# Second-order energy error from a density error

**To show.** Let $n_0$ be the ground-state density of $N$ electrons in the potential $v$, and let $\delta n$ be a small density error with $\int\delta n\,d\mathbf r=0$. Then

$$E_v[n_0+\delta n]-E_0=-\frac12\iint \delta n(\mathbf r)\,\chi^{-1}(\mathbf r,\mathbf r')\,\delta n(\mathbf r')\,d\mathbf r\,d\mathbf r'+O(\delta n^3),$$

and the quadratic term is positive for $\delta n\neq0$. In the uniform gas, $-\chi^{-1}$ becomes $-1/\chi_0(q)+4\pi/q^2+f_{xc}(q)$. The result is then applied to a charge sloshing mode in a long metal slab.

## Conventions and premises

Hartree atomic units are used: energies in hartree, lengths in bohr. The static response $\chi$ is defined by $\delta n=\chi\,\delta v$, where $\delta v$ is a change of an electron's potential energy. Products such as $\chi u$ imply integration over the repeated coordinate. Fourier transforms are $f(\mathbf q)=\int f(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d\mathbf r$.

1. The system is in a finite box. Its ground state $\Psi_0$ is nondegenerate and vanishes at most on a set of measure zero.
2. $E_v[n]=F[n]+\int vn\,d\mathbf r$, where $F$ is the universal functional. By the Hohenberg-Kohn variational principle, $E_v[n]\ge E_v[n_0]=E_0$ at fixed $N$.
3. Near $n_0$, $F$ has a first derivative $g=\delta F/\delta n$ and a symmetric second derivative $K$, with a cubic remainder in the energy.
4. Each $\delta n$ considered is the linear response to some potential $u$, so $\delta n=\chi u$.

## Step 1: the linear term vanishes

For fixed $\delta n$ with zero integral, $E_v[n_0+t\,\delta n]$ has its minimum at $t=0$. Its derivative there is zero:

$$\int (g+v)\,\delta n\,d\mathbf r=0 .$$

This holds for every such $\delta n$, so $g+v=\mu$, a constant. The expansion of $F$ therefore leaves

$$E_v[n_0+\delta n]-E_0=\frac12\iint\delta n\,K\,\delta n\,d\mathbf r\,d\mathbf r'+O(\delta n^3).$$

## Step 2: the kernel is $-\chi^{-1}$

Change the potential to $v+\lambda u$. The ground-state density becomes $n_0+\lambda\,\delta n+O(\lambda^2)$ with $\delta n=\chi u$, and $\int\delta n\,d\mathbf r=0$ because $N$ is fixed. The condition of Step 1 now reads

$$g[n_0+\lambda\,\delta n+O(\lambda^2)]=\mu_\lambda-v-\lambda u .$$

Its derivative at $\lambda=0$ is $K\delta n=\mu'-u$. Multiply by $\delta n$ and integrate; the constant $\mu'$ drops out:

$$\iint\delta n\,K\,\delta n\,d\mathbf r\,d\mathbf r'=-\int u\,\delta n\,d\mathbf r=-\iint\delta n\,\chi^{-1}\delta n\,d\mathbf r\,d\mathbf r' .$$

Here $\chi^{-1}\delta n$ denotes $u$, whose additive constant does not affect the integral. Insertion into Step 1 gives the stated formula.

## Step 3: the sign

Let $U=\sum_i u(\mathbf r_i)$, and let $\Psi_k$ be the excited states with energies $E_k$. First-order perturbation theory gives

$$\Psi^{(1)}=-\sum_{k\ne0}\frac{\langle\Psi_k|U|\Psi_0\rangle}{E_k-E_0}\Psi_k,\qquad
\int u\,\delta n\,d\mathbf r=2\,\mathrm{Re}\langle\Psi_0|U|\Psi^{(1)}\rangle .$$

The quadratic energy is $-\frac12\int u\,\delta n\,d\mathbf r$, hence

$$-\frac12\iint\delta n\,\chi^{-1}\delta n\,d\mathbf r\,d\mathbf r'=\sum_{k\neq0}\frac{|\langle\Psi_k|U|\Psi_0\rangle|^2}{E_k-E_0}\ge0 .$$

If the sum is zero, $U\Psi_0$ is a multiple of $\Psi_0$. By premise 1, $\sum_iu(\mathbf r_i)$ is then constant almost everywhere. Varying one coordinate shows that $u$ is constant, so $\delta n=0$. The quadratic term is thus positive for $\delta n\ne0$. For an error $t\,\delta n$ of fixed shape, it also fixes the sign of the whole energy difference at sufficiently small $t\neq0$.

**Check on two sites.** One electron has hopping element $-t$ (with $t>0$) and site energies $w,-w$. With $d=n_1-n_2$, the energy is $E(d)=-t\sqrt{1-d^2}+wd$. Its minimum lies at $d_0=-w/\sqrt{t^2+w^2}$. Therefore

$$E''(d_0)=\frac{(t^2+w^2)^{3/2}}{t^2}=-\left(\frac{\partial d_0}{\partial w}\right)^{-1},$$

in agreement with Step 2.

## Step 4: Kohn-Sham form and the uniform gas

Write $F=T_s+J+E_{xc}$, with

$$J=\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r'.$$

Assume that the premises also hold for the noninteracting system with density $n_0$. Step 2 applied to that system, for which $F$ is $T_s$, gives $-\chi_0^{-1}$ as the second derivative of $T_s$. Adding the other second derivatives,

$$-\chi^{-1}=-\chi_0^{-1}+\frac1{|\mathbf r-\mathbf r'|}+f_{xc},\qquad f_{xc}=\frac{\delta^2E_{xc}}{\delta n\,\delta n'} .$$

For the uniform gas with a rigid neutralising background, take closed-shell boxes and let their volume grow at fixed $\mathbf q\ne0$, assuming that the kernels have this limit. Translation invariance makes each kernel diagonal in $\mathbf q$. The potential of $\cos qz$ solves $-\phi''=4\pi\cos qz$, so $\phi=(4\pi/q^2)\cos qz$. Hence

$$K(q)=-\frac1{\chi_0(q)}+\frac{4\pi}{q^2}+f_{xc}(q).$$

**The function $\chi_0$.** A potential proportional to $\cos(\mathbf q\cdot\mathbf r)$ mixes the plane wave $\mathbf k$ with $\mathbf k\pm\mathbf q$. The two admixtures contribute equally after summation over $\mathbf k$, and two spins are occupied. Transitions between occupied states cancel in pairs, which gives a principal value:

$$\chi_0(q)=-4\,\mathrm P\!\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\frac1{\mathbf q\cdot\mathbf k+q^2/2}.$$

Set $x=q/2k_F$ and let $k_Fu$ be the component of $\mathbf k$ along $\mathbf q$. The disc at $u$ has area $\pi k_F^2(1-u^2)$, so

$$\chi_0=-\frac{k_F}{4\pi^2x}\,\mathrm P\!\!\int_{-1}^{1}\frac{1-u^2}{u+x}\,du .$$

Since $1-u^2=(1-x^2)+(x-u)(x+u)$, the integral equals $(1-x^2)\ln\left|\frac{1+x}{1-x}\right|+2x$. Thus

$$\chi_0(q)=-\frac{k_F}{\pi^2}\left[\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|\right].$$

The bracket tends to 1 as $q\to0$.

## Step 5: sloshing mode in a long metal slab

**Model.** The slab interior is represented by an infinite uniform gas. The sloshing error is a density wave of period $L$, and its energy is counted over one length $L$:

$$\delta n=s\,n\cos qz,\qquad q=2\pi/L .$$

Since $\int_0^L\cos^2qz\,dz=L/2$, the second-order error per area is $K(q)s^2n^2L/4$. Division by the $nL$ electrons per area gives

$$\varepsilon=\frac14K(q)\,n\,s^2 .$$

The model replaces $E_{xc}$ by local exchange, with energy density $-\frac34(3/\pi)^{1/3}n^{4/3}$. Two derivatives and $n=k_F^3/3\pi^2$ give $f_{xc}=-\pi/k_F^2$.

**Numbers.** The assumed Wigner-Seitz radius is $r_s=$ 2 bohr. From $n=3/(4\pi r_s^3)$ follow $n=$ 0.0298 bohr$^{-3}$ and $k_F=$ 0.960 bohr$^{-1}$. The relative amplitude is $s=$ 0.1 %. Kernel entries are in hartree bohr$^3$.

| Quantity | $L=$ 20 nm | $L=$ 40 nm |
|---|---:|---:|
| $-1/\chi_0(q)$ | 10.3 | 10.3 |
| $4\pi/q^2$ | 4.55 × 10⁴ | 1.82 × 10⁵ |
| $f_{xc}$ | −3.41 | −3.41 |
| $\varepsilon$ in meV per electron | 9.23 | 36.9 |

Doubling the length multiplies the energy error by 3.9995 at the same relative amplitude. The reason is the electrostatic term: the other two terms stay finite as $q\to0$, so for $L\to\infty$

$$\frac{\varepsilon}{L^2}\to\frac{n s^2}{4\pi}.$$

The plot below shows $\varepsilon$ and its parts against $L$, with $r_s=$ 2 bohr and $s=$ 0.1 % held fixed. The electrostatic part grows as $L^2$, while the sum of the kinetic and exchange parts levels off. The two are comparable only at the shortest periods shown; at longer ones the total merges with the electrostatic line.

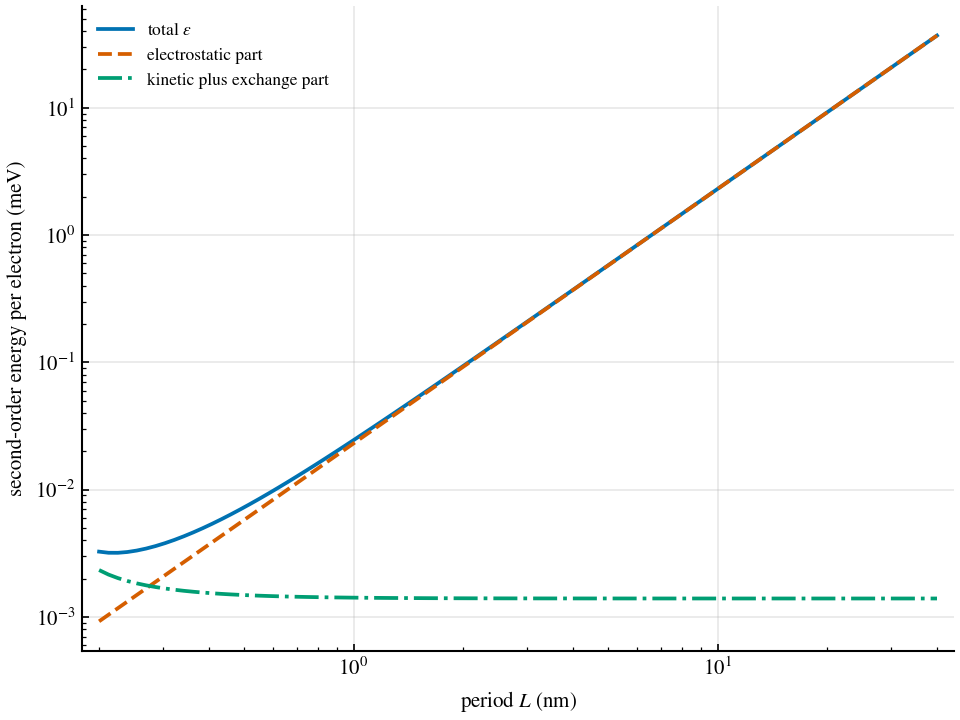

**Answer.** In this model, a sloshing error of 0.1 % over 20 nm raises the energy by 9.23 meV per electron at second order. At a fixed energy tolerance per electron, the allowed relative amplitude falls as $1/L$ for $L\to\infty$.